## Parratt recursion for a layered stack

### Statement and conventions

A plane wave of vacuum wavelength $\lambda$ falls from vacuum on $N$ flat, homogeneous layers that rest on a semi-infinite substrate. The vacuum has index $j=0$, the layers have $j=1,\dots,N$ from top to bottom, and the substrate has $j=N+1$. The coordinate $z$ points down into the stack. Layer $j$ has thickness $d_j$ and its lower face lies at $z=z_j$; the surface is at $z_0=0$. Interface $j$ is the plane $z=z_j$ between media $j$ and $j+1$.

The time factor is $e^{-i\omega t}$, so an absorbing medium has a refractive index $n_j=1-\delta_j+i\beta_j$ with $\beta_j>0$. The media are isotropic, linear, nonmagnetic and passive. The electric field is perpendicular to the plane of incidence (s polarisation). With the angle of incidence $\theta$ measured from the surface normal, the normal component of the wave vector is

$$k_j=\frac{2\pi}{\lambda}\sqrt{n_j^2-\sin^2\theta},\qquad \operatorname{Re}k_j\ge 0,\quad \operatorname{Im}k_j\ge 0,\quad k_j\neq 0 .$$

Two such numbers cannot add up to zero, so the Fresnel amplitude for a wave that passes from medium $j$ towards medium $j+1$,

$$r_j=\frac{k_j-k_{j+1}}{k_j+k_{j+1}},$$

is finite. Let $X_j$ be the ratio of the up-going to the down-going amplitude at the bottom of layer $j$, and let $p_j=e^{2ik_jd_j}$ be the factor for one round trip through layer $j$. Then

$$\boxed{X_j=\frac{r_j+X_{j+1}p_{j+1}}{1+r_jX_{j+1}p_{j+1}},\qquad j=N,N-1,\dots,0,}$$

with no up-going wave in the substrate. This starts the recursion with $X_{N+1}p_{N+1}=0$, hence $X_N=r_N$. The reflectance is $R=|X_0|^2$.

It is convenient to write

$$w_{j+1}=X_{j+1}p_{j+1},\qquad w_{N+1}=0 .$$

Both derivations below end at the boxed relation, the first from the total field at each interface, the second from a sum over successive reflections.

### First derivation: matching the total field

**The field in a layer.** The factor $e^{ik_xx}$ with $k_x=(2\pi/\lambda)\sin\theta$ is common to all media, because the stack is invariant along $x$. The remaining factor $E(z)$ of the electric field obeys $E''+k_j^2E=0$ in medium $j$. For $k_j\ne0$ its general solution is

$$E(z)=D_je^{ik_j(z-z_j)}+U_je^{-ik_j(z-z_j)},\qquad j\le N .$$

Here $D_j$ and $U_j$ are the down-going and up-going amplitudes at the bottom of layer $j$, and $X_j=U_j/D_j$.

**Transfer through the layer.** The top of layer $j+1$ is the plane $z_j=z_{j+1}-d_{j+1}$. The two amplitudes there are

$$a=D_{j+1}e^{-ik_{j+1}d_{j+1}},\qquad b=U_{j+1}e^{ik_{j+1}d_{j+1}} .$$

Their ratio is

$$\frac ba=\frac{U_{j+1}}{D_{j+1}}e^{2ik_{j+1}d_{j+1}}=X_{j+1}p_{j+1}=w_{j+1}.$$

In the substrate the wave that travels or decays downward is kept, so $b=0$ at its top and $w_{N+1}=0$.

**Transfer through the interface.** The tangential electric field is $E$. The tangential magnetic field is proportional to $E'$, with the same factor in all the nonmagnetic media. Both are continuous at $z_j$:

$$D_j+U_j=a+b,\qquad k_j(D_j-U_j)=k_{j+1}(a-b).$$

Dividing the second equation by $k_j$, then adding it to the first or subtracting it from the first, gives

$$D_j=\frac{(k_j+k_{j+1})a+(k_j-k_{j+1})b}{2k_j},$$

$$U_j=\frac{(k_j-k_{j+1})a+(k_j+k_{j+1})b}{2k_j}.$$

Take out the factor $(k_j+k_{j+1})a/(2k_j)$ from each line:

$$D_j=\frac{k_j+k_{j+1}}{2k_j}\,a\,(1+r_jw_{j+1}),\qquad
U_j=\frac{k_j+k_{j+1}}{2k_j}\,a\,(r_j+w_{j+1}).$$

If $1+r_jw_{j+1}\neq0$, the quotient $U_j/D_j$ exists and is the boxed relation. The common amplitude $a$ has dropped out, so the absolute field strength need not be known.

**From amplitude to reflectance.** The time-averaged energy flux along $z$ is $\operatorname{Im}(E^*E')/(2\omega\mu_0)$. In vacuum $k_0$ is real, and the two-wave field gives

$$\operatorname{Im}(E^*E')=k_0\left(|D_0|^2-|U_0|^2\right).$$

The interference terms have cancelled. The first term is the incident flux and the second is the reflected flux, and their ratio is

$$R=\frac{|U_0|^2}{|D_0|^2}=|X_0|^2 .$$

### Second derivation: summing successive reflections

**One interface, one incident wave.** Let media $j$ and $j+1$ fill two half-spaces. A unit wave from above produces a reflected amplitude $r$ and a transmitted amplitude $t$. Continuity gives $1+r=t$ and $k_j(1-r)=k_{j+1}t$, with the solution

$$r=r_j,\qquad t_j=\frac{2k_j}{k_j+k_{j+1}} .$$

For a unit wave from below, the two wave vectors exchange their roles. The reflected amplitude is $-r_j$, and the transmitted amplitude is

$$t_j'=\frac{2k_{j+1}}{k_j+k_{j+1}} .$$

The product of the two transmissions follows from $(k_j+k_{j+1})^2-(k_j-k_{j+1})^2=4k_jk_{j+1}$:

$$t_jt_j'=\frac{4k_jk_{j+1}}{(k_j+k_{j+1})^2}=1-r_j^2 .$$

**The lower stack as one reflector.** Suppose the response of everything below $z_{j+1}$ is known: a unit down-going wave at the bottom of layer $j+1$ returns the up-going amplitude $X_{j+1}$. A unit wave that starts at the top of this layer gains $e^{ik_{j+1}d_{j+1}}$ on the way down, $X_{j+1}$ on reflection, and $e^{ik_{j+1}d_{j+1}}$ on the way up. It therefore returns to the top with amplitude $w_{j+1}$. If layer $j+1$ is replaced by the substrate, nothing returns and $w_{N+1}=0$.

**The sequence of waves.** Send a unit wave down onto interface $j$.

1. The part $r_j$ is reflected at once, and the part $t_j$ enters medium $j+1$.
2. The entering wave returns to interface $j$ with amplitude $t_jw_{j+1}$. The part $t_jw_{j+1}t_j'$ leaves upward, and the part $-r_jt_jw_{j+1}$ starts down again.
3. Each further round trip multiplies the amplitude by $-r_jw_{j+1}$.

The down-going wave that starts trip number $m$, counted from $m=0$, has amplitude

$$A_m=t_j(-r_jw_{j+1})^m .$$

The total up-going amplitude in medium $j$ is

$$X_j=r_j+t_jt_j'w_{j+1}\sum_{m=0}^{\infty}(-r_jw_{j+1})^m .$$

**Why the sum solves the field problem.** Each $A_m$, together with its response from below, satisfies all boundary conditions below $z_j$. At $z_j$, every returning wave is balanced by the transmitted and reflected waves that it creates, except for the last one in a partial sum. After trip $M$ the remaining mismatch is $w_{j+1}A_M$ in $E$ and $-ik_{j+1}w_{j+1}A_M$ in $E'$. Both tend to zero if

$$|r_jw_{j+1}|<1 .$$

Under this condition the limiting field satisfies every boundary condition, and the geometric series has the sum $1/(1+r_jw_{j+1})$. Therefore

$$X_j=r_j+\frac{(1-r_j^2)w_{j+1}}{1+r_jw_{j+1}}
=\frac{r_j+r_j^2w_{j+1}+w_{j+1}-r_j^2w_{j+1}}{1+r_jw_{j+1}}
=\frac{r_j+w_{j+1}}{1+r_jw_{j+1}} .$$

This is the boxed relation. The construction starts at interface $N$ with $w_{N+1}=0$ and moves up one interface at a time. At the surface, $X_0$ is the amplitude returned for a unit incident wave. Incident and reflected waves travel in the same vacuum at the same angle to the normal, so their flux ratio is $|X_0|^2$.

### What each route assumes

Both routes assume sharp, parallel interfaces, homogeneous layers, linear isotropic nonmagnetic media, one coherent frequency and s polarisation. Both use the continuity of $E$ and $E'$, and both exclude $k_j=0$. They differ in the following points.

| | Matching the total field | Summing reflections |
|---|---|---|
| Object treated | Both waves in each layer at once | One incident wave at a time |
| Main tool | Two linear equations per interface | Superposition and a geometric series |
| Condition at interface $j$ | $1+r_jw_{j+1}\neq0$ | $\lvert r_jw_{j+1}\rvert<1$ |

The second condition implies the first, since a number of modulus below one cannot equal $-1$. The converse does not follow. If $|r_jw_{j+1}|\ge1$ while $1+r_jw_{j+1}\ne0$, the terms of the series do not tend to zero, but the matching equations still give the boxed relation.

### Two consequences

**A fictitious interface.** Divide a homogeneous layer into two parts, $j$ and $j+1$. Then $k_j=k_{j+1}$, $r_j=0$ and $X_j=X_{j+1}p_{j+1}$. The ratio at the top of the upper part is

$$X_jp_j=X_{j+1}e^{2ik_j(d_j+d_{j+1})},$$

which is the result for the undivided layer.

**Single scattering.** If all $r_j$ are multiplied by a small parameter $s$, both $r_j$ and $w_{j+1}$ are of first order in $s$. The identity

$$\frac{r_j+w_{j+1}}{1+r_jw_{j+1}}-(r_j+w_{j+1})=-\frac{r_jw_{j+1}(r_j+w_{j+1})}{1+r_jw_{j+1}}$$

shows that the denominator first contributes at third order. Without it, the recursion becomes a sum over interfaces,

$$X_0^{(1)}=\sum_{j=0}^{N}r_j\prod_{m=1}^{j}p_m ,$$

where the empty product for $j=0$ is one. Each term is a wave reflected once, with the phase and absorption of its path down and back.

### A capped multilayer mirror

Consider a model mirror of the molybdenum–silicon type with a ruthenium-type cap, at $\lambda=$ 13.5 nm and $\theta=$ 6°. From the top it consists of a cap C and $P$ pairs, each with a spacer S above a dense layer H. The substrate has the optical constants of S. The optical constants in the table are assumed, so the reflectances below belong to the model.

| Medium | Thickness (nm) | Assumed $\delta$ | Assumed $\beta$ |
|---|---:|---:|---:|
| C, ruthenium-type | 2.5 | 0.11 | 0.02 |
| S, silicon-type | 4.1 | 0.001 | 0.002 |
| H, molybdenum-type | 2.9 | 0.08 | 0.006 |

For $P=10$ there are $N=21$ layers. The lowest is H, so the recursion starts with $X_{21}=r_{HS}=-r_{SH}$, where $r_{AB}$ is the Fresnel amplitude from A to B. The next two steps are

$$X_{20}=\frac{r_{SH}+X_{21}p_H}{1+r_{SH}X_{21}p_H},\qquad
X_{19}=\frac{-r_{SH}+X_{20}p_S}{1-r_{SH}X_{20}p_S}.$$

They repeat up to $X_2$ in the top spacer. The cap and the surface then give

$$X_1=\frac{r_{CS}+X_2p_S}{1+r_{CS}X_2p_S},\qquad
X_0=\frac{r_{0C}+X_1p_C}{1+r_{0C}X_1p_C}.$$

The moduli grow from $|X_{21}|=$ 0.0417 to $|X_2|=$ 0.599, and the surface value is $|X_0|=$ 0.634. The largest $|r_jw_{j+1}|$ in the stack is 0.0359. It is below one, so the reflection series converges at every interface of this mirror.

For comparison, the single-scattering sum for $P$ pairs is

$$X_0^{(1)}=r_{0C}+p_C\left[r_{CS}+p_Sr_{SH}(1-p_H)\frac{1-(p_Hp_S)^P}{1-p_Hp_S}\right].$$

| Pairs $P$ | $R=\lvert X_0\rvert^2$ | $\lvert X_0^{(1)}\rvert^2$ |
|---:|---:|---:|
| 2 | 0.0585 | 0.0604 |
| 5 | 0.180 | 0.204 |
| 10 | 0.402 | 0.581 |

At ten pairs the single-scattering sum exceeds the recursion result.

Near the reflectance peak the single-scattering sum rises well above the recursion, while towards both ends of the wavelength range the two curves draw together. They are drawn for the model mirror with ten pairs at $\theta=$ 6°, with the layer thicknesses and the assumed optical constants held fixed as the wavelength varies.

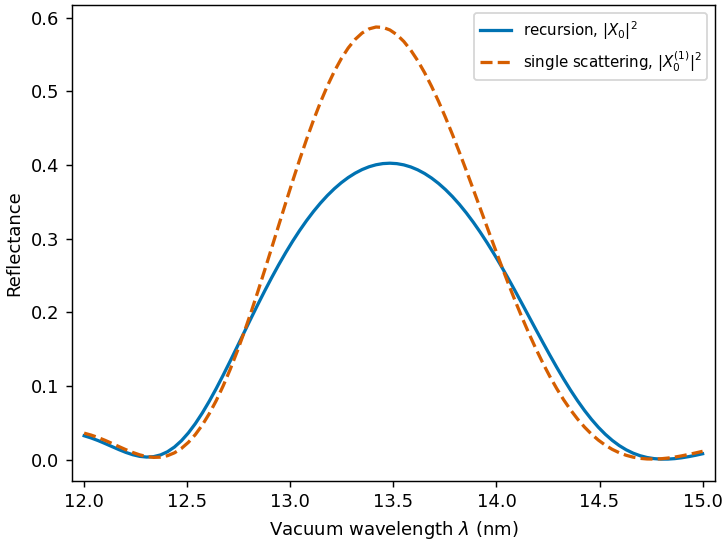

**Check without amplitude ratios.** Put $q_j=\lambda k_j/(2\pi)$, $\varphi_j=k_jd_j$ and $G=\lambda E'/(2\pi)$. Solving $E''+k_j^2E=0$ from the bottom of a layer to its top gives

$$\begin{pmatrix}E\\G\end{pmatrix}_{\rm top}=M_j\begin{pmatrix}E\\G\end{pmatrix}_{\rm bottom},\qquad
M_j=\begin{pmatrix}\cos\varphi_j&-\sin\varphi_j/q_j\\q_j\sin\varphi_j&\cos\varphi_j\end{pmatrix}.$$

Since $E$ and $G$ are continuous, no interface matrices are needed. A unit wave in the substrate has $(E,G)=(1,iq_S)$, and the surface field is

$$\begin{pmatrix}E\\G\end{pmatrix}_{z=0}=M_C(M_SM_H)^{10}\begin{pmatrix}1\\iq_S\end{pmatrix}.$$

With $E=D_0+U_0$ and $G=iq_0(D_0-U_0)$ in vacuum,

$$X_0=\frac{iq_0E-G}{iq_0E+G}.$$

This product gives $R=$ 0.402, in agreement with the recursion for ten pairs; the complex amplitudes agree as well.